# Dirac velocity and first magic angle of twisted graphene bilayers and trilayers

## Model and conventions

A graphene sheet is modelled here as a rigid, unstrained honeycomb lattice with lattice constant $d$ and two sites, A and B, per cell. Its Brillouin zone is a hexagon whose corners lie at the distance $K=4\pi/(3d)$ from the centre. The six corners fall into two sets of three, called valleys, and the corners of one set differ by reciprocal lattice vectors. We keep the valley that contains the corner $(K,0)$ and omit coupling between valleys. The electrons do not interact, and spin does not enter the Hamiltonian.

Near the corner, a state is a two-component envelope function with one component for each sublattice. A plane wave with wave vector $\mathbf k$, measured from the corner, has the Hamiltonian

$$h(\mathbf k)=\hbar v\,\boldsymbol\sigma\cdot\mathbf k=\hbar v\begin{pmatrix}0&k_x-ik_y\\k_x+ik_y&0\end{pmatrix}.\tag{1}$$

Here $\boldsymbol\sigma=(\sigma_x,\sigma_y)$ are Pauli matrices acting on the sublattice index. The bands $E=\pm\hbar v|\mathbf k|$ form a cone. Its apex is the Dirac point, and $v$ is the Dirac velocity.

In the bilayer, layer 1 is rotated by $-\theta/2$ and layer 2 by $+\theta/2$ about a common hexagon centre, with $0<\theta\ll1$ in radians. The phases of the sublattice states are chosen in each layer so that Eq. (1) holds in one common set of axes. The symbol $R$ denotes the anticlockwise rotation by $2\pi/3$, and $\omega=e^{2\pi i/3}$. A star on a matrix, a wave function or a complex number means complex conjugation, while $v^*$ is the name of the renormalised velocity. A number added to a matrix multiplies the unit matrix.

## Problem 1. The three momentum transfers

Assume that tunnelling conserves momentum, and keep the Fourier components of each Bloch state that lie near the three corners of its valley. Find the wave vectors in layer 2 to which a wave $\mathbf k$ in layer 1 couples. Find the period of the resulting moiré superlattice.

**Solution.** The twist moves the Dirac points of the two layers to

$$\mathbf K_1=K\left(\cos\tfrac\theta2,\,-\sin\tfrac\theta2\right),\qquad \mathbf K_2=K\left(\cos\tfrac\theta2,\,\sin\tfrac\theta2\right).$$

A layer-1 state has components at $R^{j-1}\mathbf K_1+\mathbf k$, with $j=1,2,3$. A layer-2 state has components at $R^{j-1}\mathbf K_2+\mathbf k'$. Equating the two at each corner gives $\mathbf k'=\mathbf k+\mathbf q_j$, where $\mathbf q_j=R^{j-1}(\mathbf K_1-\mathbf K_2)$. With $\phi_j=2\pi(j-1)/3$,

$$\mathbf q_j=k_\theta\,\mathbf e_j,\qquad \mathbf e_j=(\sin\phi_j,\,-\cos\phi_j),\qquad k_\theta=2\sin(\theta/2)\,K .\tag{2}$$

We take the amplitude of each process to be a $2\times2$ matrix $T_j$ that does not depend on $\mathbf k$. The Hamiltonian acting on the envelopes $(\psi_1,\psi_2)$ of the two layers is then

$$H=\begin{pmatrix}h&T(\mathbf r)\\T^\dagger(\mathbf r)&h\end{pmatrix},\qquad T(\mathbf r)=\sum_{j=1}^3T_j\,e^{-i\mathbf q_j\cdot\mathbf r},\tag{3}$$

where $h=-i\hbar v\,\boldsymbol\sigma\cdot\nabla$.

An electron that tunnels to layer 2 and back changes its wave vector by a difference of two $\mathbf q_j$. The vectors $\mathbf q_2-\mathbf q_1$ and $\mathbf q_3-\mathbf q_1$ have length $\sqrt3\,k_\theta$ and enclose the angle $\pi/3$. They generate a triangular reciprocal lattice, whose vectors we call $\mathbf g$. A triangular lattice of period $L$ has shortest reciprocal vectors of length $4\pi/(\sqrt3L)$, so the moiré period is

$$L=\frac{4\pi}{3k_\theta}=\frac{d}{2\sin(\theta/2)} .\tag{4}$$

## Problem 2. The tunnelling matrices

Require Eq. (3) to be invariant under the following three operations, with $U=\mathrm{diag}(\omega,\omega^*)$.

- $C_3$ is the threefold rotation about the stacking axis. It acts in each layer as $\psi(\mathbf r)\to U\psi(R^{-1}\mathbf r)$.
- $C_2\mathcal T$ is the half turn about that axis combined with time reversal. Each factor exchanges the valleys, so the product acts within one valley. The half turn also exchanges A and B, and the action in each layer is $\psi(\mathbf r)\to\sigma_x\psi^*(-\mathbf r)$.
- $C_{2x}$ is the half turn about the $x$ axis, which exchanges both the layers and the sublattices. It replaces $\psi_1(x,y)$ by $\sigma_x\psi_2(x,-y)$, and $\psi_2(x,y)$ by $\sigma_x\psi_1(x,-y)$.

Find the most general matrices $T_j$.

**Solution.** Direct multiplication gives

$$U(\boldsymbol\sigma\cdot\mathbf k)U^\dagger=\boldsymbol\sigma\cdot(R\mathbf k),\qquad \sigma_x(\boldsymbol\sigma\cdot\mathbf k)^*\sigma_x=\boldsymbol\sigma\cdot\mathbf k,\tag{5}$$

and also $\sigma_x(\sigma_xk_x-\sigma_yk_y)\sigma_x=\boldsymbol\sigma\cdot\mathbf k$. The diagonal blocks of $H$ are therefore invariant, and the conditions fall on $T(\mathbf r)$. Three general complex matrices contain twenty-four real parameters.

Invariance under $C_3$ requires $UT(R^{-1}\mathbf r)U^\dagger=T(\mathbf r)$. Since $R\mathbf q_j=\mathbf q_{j+1}$, with the index counted cyclically, comparison of Fourier coefficients gives

$$T_{j+1}=UT_jU^\dagger .$$

The first matrix thus fixes the other two, and eight real parameters remain.

Invariance under $C_2\mathcal T$ requires $\sigma_xT^*(-\mathbf r)\sigma_x=T(\mathbf r)$. Conjugation and reversal of $\mathbf r$ together leave each exponential unchanged, so $\sigma_xT_j^*\sigma_x=T_j$. Hence

$$T_1=\begin{pmatrix}t&u\\u^*&t^*\end{pmatrix}$$

with complex $t$ and $u$. The conditions on $T_2$ and $T_3$ then hold because $\sigma_xU^*\sigma_x=U$. Four real parameters remain.

Invariance under $C_{2x}$ requires $\sigma_xT^\dagger(x,-y)\sigma_x=T(x,y)$. This operation keeps the exponential with $\mathbf q_1$ and exchanges the other two. The condition on the first matrix is

$$\sigma_xT_1^\dagger\sigma_x=\begin{pmatrix}t&u^*\\u&t^*\end{pmatrix}=T_1,$$

so $u$ is real. The remaining condition, $\sigma_xT_2^\dagger\sigma_x=T_3$, follows from this one and from $\sigma_xU\sigma_x=U^\dagger$.

The three symmetries leave a complex $t$ and a real $u$. As a further premise of the model we take $t$ to be real. Writing $t=w_0$ and $u=w_1$, with $w_1>0$, and using Eq. (5), we obtain

$$T_j=w_0+w_1\,\boldsymbol\sigma\cdot\mathbf n_j=\begin{pmatrix}w_0&w_1e^{-i\phi_j}\\w_1e^{i\phi_j}&w_0\end{pmatrix},\tag{6}$$

where $\mathbf n_j=(\cos\phi_j,\sin\phi_j)$. The energy $w_0$ is the tunnelling amplitude between like sublattices, and $w_1$ is the amplitude between unlike sublattices. The symmetries impose no relation between the two.

## Problem 3. Why tunnelling opens no gap

Show from $C_3$ and $C_2\mathcal T$ that the Dirac point of layer 1 remains a twofold degeneracy when tunnelling is switched on. Find the form of the two bands near it, assuming that no third level coincides with the pair.

**Solution.** A moiré Bloch state with label $\mathbf k$ contains the waves $\mathbf k+\mathbf g$ in layer 1 and $\mathbf k+\mathbf q_1+\mathbf g$ in layer 2. At $\mathbf k=0$ the rotation $R$ maps this set onto itself, because $R\mathbf q_1-\mathbf q_1$ is one of the vectors $\mathbf g$. The energy eigenstates there can be labelled by their $C_3$ eigenvalue, which is $1$, $\omega$ or $\omega^*$.

Without tunnelling, the two states at the Dirac point are the constant A and B envelopes in layer 1. Their eigenvalues are $\omega$ and $\omega^*$, the diagonal entries of $U$. A label that takes three discrete values cannot change while the tunnelling grows continuously.

Write $\Theta=C_2\mathcal T$. This operator is antiunitary, which means that it conjugates any number it passes. It squares to 1 and commutes with both $H$ and $C_3$. If $H\Psi=E\Psi$ and $C_3\Psi=\omega\Psi$, then

$$H(\Theta\Psi)=E\,\Theta\Psi,\qquad C_3(\Theta\Psi)=\omega^*\,\Theta\Psi .$$

The states $\Psi$ and $\Theta\Psi$ have the same energy, and they are orthogonal because their $C_3$ eigenvalues differ. The doublet therefore survives at any tunnelling strength.

In the basis $(\Psi,\Theta\Psi)$, the rotation acts as $U$, and $\Theta$ acts as $\sigma_x$ times complex conjugation. For small $\mathbf k$ the two bands are described by a Hermitian matrix

$$H_{\rm eff}(\mathbf k)=\begin{pmatrix}c(\mathbf k)+m(\mathbf k)&f(\mathbf k)\\f^*(\mathbf k)&c(\mathbf k)-m(\mathbf k)\end{pmatrix},$$

in which $m(0)\neq0$ would open a gap. Invariance under $\Theta$ gives $\sigma_xH_{\rm eff}^*\sigma_x=H_{\rm eff}$, so $m(\mathbf k)=0$.

Invariance under $C_3$ gives $UH_{\rm eff}(\mathbf k)U^\dagger=H_{\rm eff}(R\mathbf k)$. This means $c(R\mathbf k)=c(\mathbf k)$ and $f(R\mathbf k)=\omega^*f(\mathbf k)$. The first relation forbids a linear term in $c$. Under $R$, the functions $1$, $k_x+ik_y$ and $k_x-ik_y$ are multiplied by $1$, $\omega$ and $\omega^*$, so the second relation selects $k_x-ik_y$. To first order in $\mathbf k$,

$$f=\hbar v^*(k_x-ik_y),\qquad E=c(0)\pm\hbar|v^*||\mathbf k| .\tag{7}$$

The bands touch without a gap, and these symmetries leave the coefficient $v^*$ undetermined. The operation $C_{2x}$ maps this cone onto a second one, with the same energy and slope, at the Dirac point of layer 2.

## Problem 4. The first-shell model at the Dirac point

The first-shell model keeps the wave $\mathbf k$ in layer 1 and the three waves $\mathbf k+\mathbf q_j$ in layer 2 to which it couples directly. It discards all other waves. This truncation is a premise of every velocity and angle derived below. Find the eight energies at $\mathbf k=0$ and the states of the Dirac doublet.

**Solution.** Measure energies in units of $\hbar vk_\theta$ and define

$$a_0=\frac{w_0}{\hbar vk_\theta},\qquad a_1=\frac{w_1}{\hbar vk_\theta},\qquad \mathbf p=\frac{\mathbf k}{k_\theta}.\tag{8}$$

A smaller twist angle gives larger couplings $a_0$ and $a_1$. Introduce the matrices $\nu_j=\boldsymbol\sigma\cdot\mathbf n_j$, $\eta_j=\boldsymbol\sigma\cdot\mathbf e_j$ and $\tau_j=a_0+a_1\nu_j$, all of which are Hermitian. The truncated Hamiltonian is $\mathcal H_0+\mathcal V$, where

$$\mathcal H_0=\begin{pmatrix}0&\tau_1&\tau_2&\tau_3\\\tau_1&\eta_1&0&0\\\tau_2&0&\eta_2&0\\\tau_3&0&0&\eta_3\end{pmatrix}\tag{9}$$

and $\mathcal V$ has $\boldsymbol\sigma\cdot\mathbf p$ in each of its four diagonal blocks.

The unit vectors $\mathbf n_j$ and $\mathbf e_j$ are perpendicular, so $\nu_j^2=\eta_j^2=1$ and $\nu_j\eta_j=-\eta_j\nu_j$. These rules give

$$\begin{aligned}\tau_j^2&=a_0^2+a_1^2+2a_0a_1\nu_j,\\ \tau_j\eta_j\tau_j&=(a_0^2-a_1^2)\,\eta_j,\\ \tau_j\nu_j\tau_j&=(a_0^2+a_1^2)\,\nu_j+2a_0a_1 .\end{aligned}\tag{10}$$

Three unit vectors related by $R$ add to zero, so $\sum_j\nu_j=\sum_j\eta_j=0$. Therefore

$$\sum_j\tau_j\eta_j\tau_j=0,\qquad \sum_j\tau_j^2=N-1,\qquad N=1+3a_0^2+3a_1^2 .\tag{11}$$

Write an eigenvector of energy $\varepsilon$ as four two-component blocks $(\chi_0,\chi_1,\chi_2,\chi_3)$. The lower three block rows read $\tau_j\chi_0+\eta_j\chi_j=\varepsilon\chi_j$. For $\varepsilon^2\neq1$ their solution is

$$\chi_j=\frac{\varepsilon+\eta_j}{\varepsilon^2-1}\,\tau_j\chi_0 .$$

The top row is $\sum_j\tau_j\chi_j=\varepsilon\chi_0$. With Eq. (11) it becomes

$$\frac{(N-1)\,\varepsilon}{\varepsilon^2-1}\,\chi_0=\varepsilon\chi_0,\qquad\text{or}\qquad\varepsilon(\varepsilon^2-N)=0 .$$

Each of the roots $0$ and $\pm\sqrt N$ admits any $\chi_0$ and is therefore twofold degenerate. The two remaining eigenvalues must satisfy $\varepsilon^2=1$. Since $\mathcal H_0$ has zero trace, they are $+1$ and $-1$.

The Dirac doublet lies at zero energy and is separated from the nearest other levels by $\hbar vk_\theta$, so the assumption of Problem 3 is met. Its states and their squared norm are

$$\chi_j=-\eta_j\tau_j\chi_0,\qquad \chi_0^\dagger\chi_0+\sum_j\chi_j^\dagger\chi_j=N\,\chi_0^\dagger\chi_0 .\tag{12}$$

An electron in the doublet is thus found in layer 1 with probability $1/N$.

## Problem 5. The Dirac velocity

Find $v^*$ in the first-shell model by treating $\mathcal V$ as a perturbation, for $|\mathbf p|\ll1$.

**Solution.** First-order degenerate perturbation theory requires the matrix of $\mathcal V$ between the normalised states of Eq. (12). With $\chi_0$ as the label of the state, this matrix is

$$\mathcal H_{\rm eff}=\frac1N\Big[\boldsymbol\sigma\cdot\mathbf p+\sum_j\tau_j\eta_j(\boldsymbol\sigma\cdot\mathbf p)\eta_j\tau_j\Big].$$

The first term comes from layer 1 and the sum from layer 2. For each $j$, resolve $\mathbf p$ along the perpendicular pair $\mathbf n_j$ and $\mathbf e_j$:

$$\boldsymbol\sigma\cdot\mathbf p=(\mathbf p\cdot\mathbf n_j)\,\nu_j+(\mathbf p\cdot\mathbf e_j)\,\eta_j .$$

Multiplication by $\eta_j$ on both sides reverses the sign of the first part and keeps the second. By Eq. (10), term $j$ of the sum is then

$$-(\mathbf p\cdot\mathbf n_j)\big[(a_0^2+a_1^2)\nu_j+2a_0a_1\big]+(\mathbf p\cdot\mathbf e_j)(a_0^2-a_1^2)\,\eta_j .$$

The part containing $a_0a_1$ sums to zero because $\sum_j\mathbf n_j=0$. For the rest we use $\sum_j\cos^2\phi_j=\sum_j\sin^2\phi_j=3/2$ and $\sum_j\sin\phi_j\cos\phi_j=0$, which give

$$\sum_j(\mathbf p\cdot\mathbf n_j)\,\nu_j=\sum_j(\mathbf p\cdot\mathbf e_j)\,\eta_j=\tfrac32\,\boldsymbol\sigma\cdot\mathbf p .$$

The contribution of layer 2 is therefore

$$\tfrac32\big[-(a_0^2+a_1^2)+(a_0^2-a_1^2)\big]\,\boldsymbol\sigma\cdot\mathbf p=-3a_1^2\,\boldsymbol\sigma\cdot\mathbf p .$$

Restoring the units gives $H_{\rm eff}=\hbar v^*\,\boldsymbol\sigma\cdot\mathbf k$, which has the form required by Eq. (7), with

$$\boxed{\frac{v^*}{v}=\frac{1-3a_1^2}{1+3a_0^2+3a_1^2}}\tag{13}$$

The denominator is the normalisation of a state spread over four plane waves. In the numerator, the part of the state in layer 2 contributes a velocity opposite to that of the part in layer 1. The amplitude $w_0$ cancels from the numerator, so it reduces $|v^*|$ without moving its zero. When $v^*$ is negative, the eigenvectors of the upper and lower cones are exchanged, and the slope of the bands is $\hbar|v^*|$.

## Problem 6. The first magic angle and its tolerance

The first magic angle $\theta_m$ is the largest twist angle at which $v^*$ vanishes. Find it, and find the range of angles in which $|v^*|/v\le\gamma$. Evaluate both for a model bilayer with the assumed parameters $d$ = 0.25 nm, $v$ = 10⁶ m/s, $w_0$ = 80 meV and $w_1$ = 110 meV. Take the specification $\gamma$ = 0.01.

**Solution.** Equation (13) has a single zero for positive $a_1$, at $a_1=1/\sqrt3$. By Eqs. (2) and (8), this means $\hbar vk_\theta=\sqrt3\,w_1$, or

$$\boxed{\sin\frac{\theta_m}{2}=\frac{\sqrt3\,w_1}{2\hbar vK}}\tag{14}$$

For small angles this reduces to $\theta_m\approx\sqrt3\,w_1/(\hbar vK)$.

To find the tolerance, define $r=w_0/w_1$ and the scaled twist $s=\sin(\theta/2)/\sin(\theta_m/2)$. Then $3a_1^2=1/s^2$ and $3a_0^2=r^2/s^2$, and Eq. (13) becomes

$$\frac{v^*}{v}=\frac{s^2-1}{s^2+1+r^2}.\tag{15}$$

The right side increases with $s$, and its slope at $s=1$ is $2/(2+r^2)$. Setting it equal to $\pm\gamma$, with $\gamma(1+r^2)<1$, gives the edges of the window:

$$s_\pm=\sqrt{\frac{1\pm\gamma(1+r^2)}{1\mp\gamma}},\qquad \theta_\pm=2\arcsin\Big(s_\pm\sin\frac{\theta_m}{2}\Big).\tag{16}$$

The assumed parameters give $K$ = 16.8 nm⁻¹, $\hbar vK$ = 11.0 eV and $r$ = 0.727. The magic angle of the model bilayer is $\theta_m$ = 0.990°, and its moiré period from Eq. (4) is 14.5 nm. The specification is met between 0.977° and 1.002°.

## Problem 7. The mirror-symmetric trilayer

Add a layer 3 on the other side of layer 2, with the same orientation and lateral position as layer 1. The twist angles are then $-\theta/2$, $+\theta/2$ and $-\theta/2$, and the plane of layer 2 is a mirror plane. Assume that both interfaces have the tunnelling matrices of Eq. (6), that the three layers have equal on-site energies, and that there is no direct tunnelling between the outer layers. Find the Dirac velocities and the first magic angle.

**Solution.** The Hamiltonian acting on $(\psi_1,\psi_2,\psi_3)$ is

$$H_{\rm tri}=\begin{pmatrix}h&T&0\\T^\dagger&h&T^\dagger\\0&T&h\end{pmatrix}.$$

Let the mirror operator $M$ exchange $\psi_1$ and $\psi_3$ and leave $\psi_2$ unchanged, which fixes its overall sign. Then $M^2=1$ and $MH_{\rm tri}M=H_{\rm tri}$. For a state $|e\rangle$ that is even under $M$ and a state $|o\rangle$ that is odd,

$$\langle o|H_{\rm tri}|e\rangle=\langle o|MH_{\rm tri}M|e\rangle=-\langle o|H_{\rm tri}|e\rangle=0 .$$

This selection rule separates the problem into two sectors. Define $\psi_\pm=(\psi_1\pm\psi_3)/\sqrt2$. The even sector contains $\psi_+$ and $\psi_2$, and the odd sector contains $\psi_-$.

The middle layer receives $T^\dagger(\psi_1+\psi_3)=\sqrt{2}\,T^\dagger\psi_+$. Each outer layer receives $T\psi_2$, so the two amplitudes add to $\sqrt{2}\,T\psi_2$ in $\psi_+$ and cancel in $\psi_-$. In the basis $(\psi_+,\psi_2,\psi_-)$,

$$H_{\rm tri}=\begin{pmatrix}h&\sqrt{2}\,T&0\\\sqrt{2}\,T^\dagger&h&0\\0&0&h\end{pmatrix}.\tag{17}$$

This step uses no truncation in plane waves. The odd sector is a single uncoupled sheet, with velocity $v$ at every twist angle. The even sector is the bilayer of Eq. (3) with $w_0\to\sqrt2\,w_0$ and $w_1\to\sqrt2\,w_1$. A real scale factor preserves the symmetries of Problem 2, so both of its moiré Dirac points remain gapless by Problem 3.

We keep the definitions in Eq. (8), with $w_0$ and $w_1$ referring to one interface. Equation (13) then gives the first-shell velocity of the even sector:

$$\boxed{\frac{v^*_{\rm tri}}{v}=\frac{1-6a_1^2}{N_{\rm tri}},\qquad N_{\rm tri}=1+6a_0^2+6a_1^2}\tag{18}$$

It vanishes at $a_1=1/\sqrt6$, that is, at the angle given by

$$\boxed{\sin\frac{\theta_{m,\rm tri}}{2}=\frac{\sqrt6\,w_1}{2\hbar vK}=\sqrt2\,\sin\frac{\theta_m}{2}}\tag{19}$$

For small angles, the magic angle of the trilayer is $\sqrt2$ times that of the bilayer. The ratio $r$ is unchanged by the scaling, so Eqs. (15) and (16) carry over with $\theta_{m,\rm tri}$ in place of $\theta_m$.

## Problem 8. Breaking the mirror with a gate field

Model a perpendicular gate field by the potential energies $+\Delta$, $0$ and $-\Delta$ on layers 1, 2 and 3. Find the four bands near the Dirac point of the outer layers. Work in the first-shell model, to first order in $\Delta$ and $\mathbf k$, with $|\Delta|$ and $\hbar v|\mathbf k|$ both much smaller than $\hbar vk_\theta$.

**Solution.** The potential is constant within each layer and equal on A and B, so it preserves $C_3$ and $C_2\mathcal T$. It changes sign under $M$, which reverses the selection rule: its matrix elements vanish within each sector and connect the two sectors. Explicitly, it couples $\psi_+$ to $\psi_-$ with the amplitude $\Delta$.

At $\mathbf k=0$ and $\Delta=0$ there are four states at zero energy, the even doublet and the odd doublet. By Eq. (12), a normalised even state has the amplitude $1/\sqrt{N_{\rm tri}}$ on the central wave of $\psi_+$. An odd state lies entirely in $\psi_-$. Degenerate perturbation theory in these four states gives

$$H_4=\begin{pmatrix}\hbar v^*_{\rm tri}\,\boldsymbol\sigma\cdot\mathbf k&\Delta/\sqrt{N_{\rm tri}}\\\Delta/\sqrt{N_{\rm tri}}&\hbar v\,\boldsymbol\sigma\cdot\mathbf k\end{pmatrix}.$$

Every block commutes with $\boldsymbol\sigma\cdot\mathbf k$, so we can replace that matrix by its eigenvalue $\lambda k$, where $\lambda=\pm1$ and $k=|\mathbf k|$. The remaining $2\times2$ problem has the energies

$$E=\lambda\,\frac{\hbar(v+v^*_{\rm tri})k}{2}\pm\sqrt{\frac{\Delta^2}{N_{\rm tri}}+\frac{\hbar^2(v-v^*_{\rm tri})^2k^2}{4}} .\tag{20}$$

For $\Delta=0$ this returns the two cones of Problem 7. For $\Delta\neq0$ and $\hbar(v-v^*_{\rm tri})k\ll|\Delta|/\sqrt{N_{\rm tri}}$, the square root is constant to first order in $k$. There are then two Dirac points, at the energies $\pm|\Delta|/\sqrt{N_{\rm tri}}$, and each has the velocity $(v+v^*_{\rm tri})/2$. Each point remains twofold degenerate, as the argument of Problem 3 requires.

## Problem 9. Numbers for the model trilayer

Use the assumed parameters and the specification of Problem 6 for the trilayer. Find its magic angle, its angle window, its moiré period and the carrier density that fills one moiré band. Compare its velocities with those of the bilayer. Finally, apply $\Delta$ = 5 meV at the magic angle.

**Solution.** Equation (19) gives $\theta_{m,\rm tri}$ = 1.400°. By Eq. (16), the even sector meets the specification between 1.382° and 1.418°. This window is 0.0354° wide, compared with 0.0250° for the bilayer, so it is wider by a factor of 1.41.

By Eqs. (4) and (19), the moiré period is that of the magic-angle bilayer divided by $\sqrt2$, namely 10.2 nm. One moiré band holds one electron per cell of area $\sqrt3L^2/2$ for each spin and valley. Counting two spins and two valleys, the density that fills one band is

$$n=\frac{8}{\sqrt3\,L^2}.$$

This is 4.41 × 10¹² cm⁻² for the trilayer, twice the value of 2.21 × 10¹² cm⁻² for the bilayer at its own magic angle.

Equations (13) and (18) give the following velocities for the model. The odd sector of the trilayer has the velocity $v$ in every row.

| Twist angle | $a_1$ | Bilayer, $v^*/v$ | Trilayer even sector, $v^*_{\rm tri}/v$ |
|---|---|---|---|
| 1.2° | 0.476 | 0.157 | −0.117 |
| 2° | 0.286 | 0.549 | 0.292 |
| 3° | 0.191 | 0.764 | 0.587 |
| 5° | 0.114 | 0.906 | 0.823 |

The first row lies between the two magic angles, so the two velocities have opposite signs there. A trilayer stacked at the magic angle of the bilayer would have $6a_1^2=2$, and hence $v^*_{\rm tri}/v=-1/(3+2r^2)$ = −0.246.

At the magic angle of the trilayer, $N_{\rm tri}=2+r^2$ = 2.53 and $\hbar vk_\theta=\sqrt6\,w_1$ = 269 meV. The given $\Delta$ is the fraction 0.0186 of this energy, so the condition of Problem 8 is met. Equation (20) then places the two Dirac points at ±3.14 meV, each with the velocity $v/2$.

With the gate field removed, the mirror symmetry is restored. The first-shell model of the trilayer at 1.400° then has an even sector whose bands touch with zero Dirac velocity, together with an odd sector whose cone keeps the full velocity $v$.

The twist angle $\theta$ is varied in the plot of the first-shell velocities, Eqs. (13) and (18), with $w_0$ = 80 meV, $w_1$ = 110 meV and $\hbar vK$ = 11.0 eV held fixed and no gate field. The velocity of the bilayer changes sign at $\theta_m$ = 0.990° and that of the even sector of the trilayer at $\theta_{m,\rm tri}$ = 1.400°, so the two have opposite signs between these angles. At larger angles both rise towards $v$, the velocity that the odd sector has at every twist.

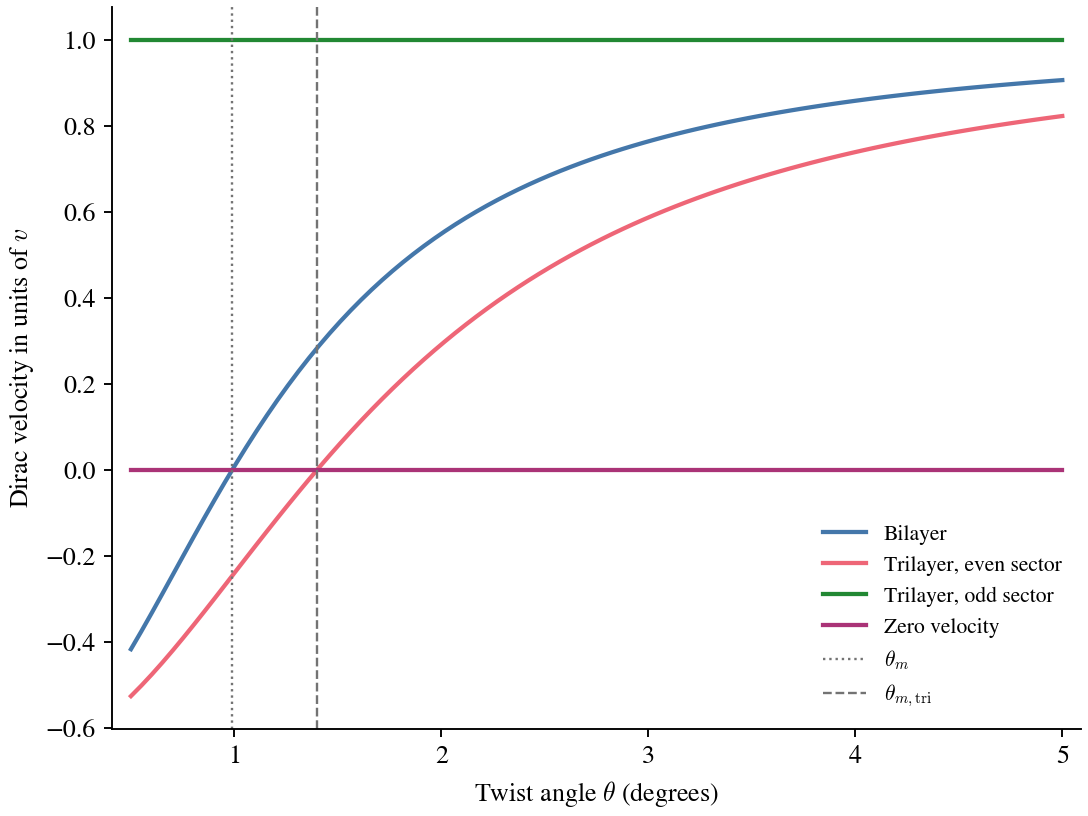

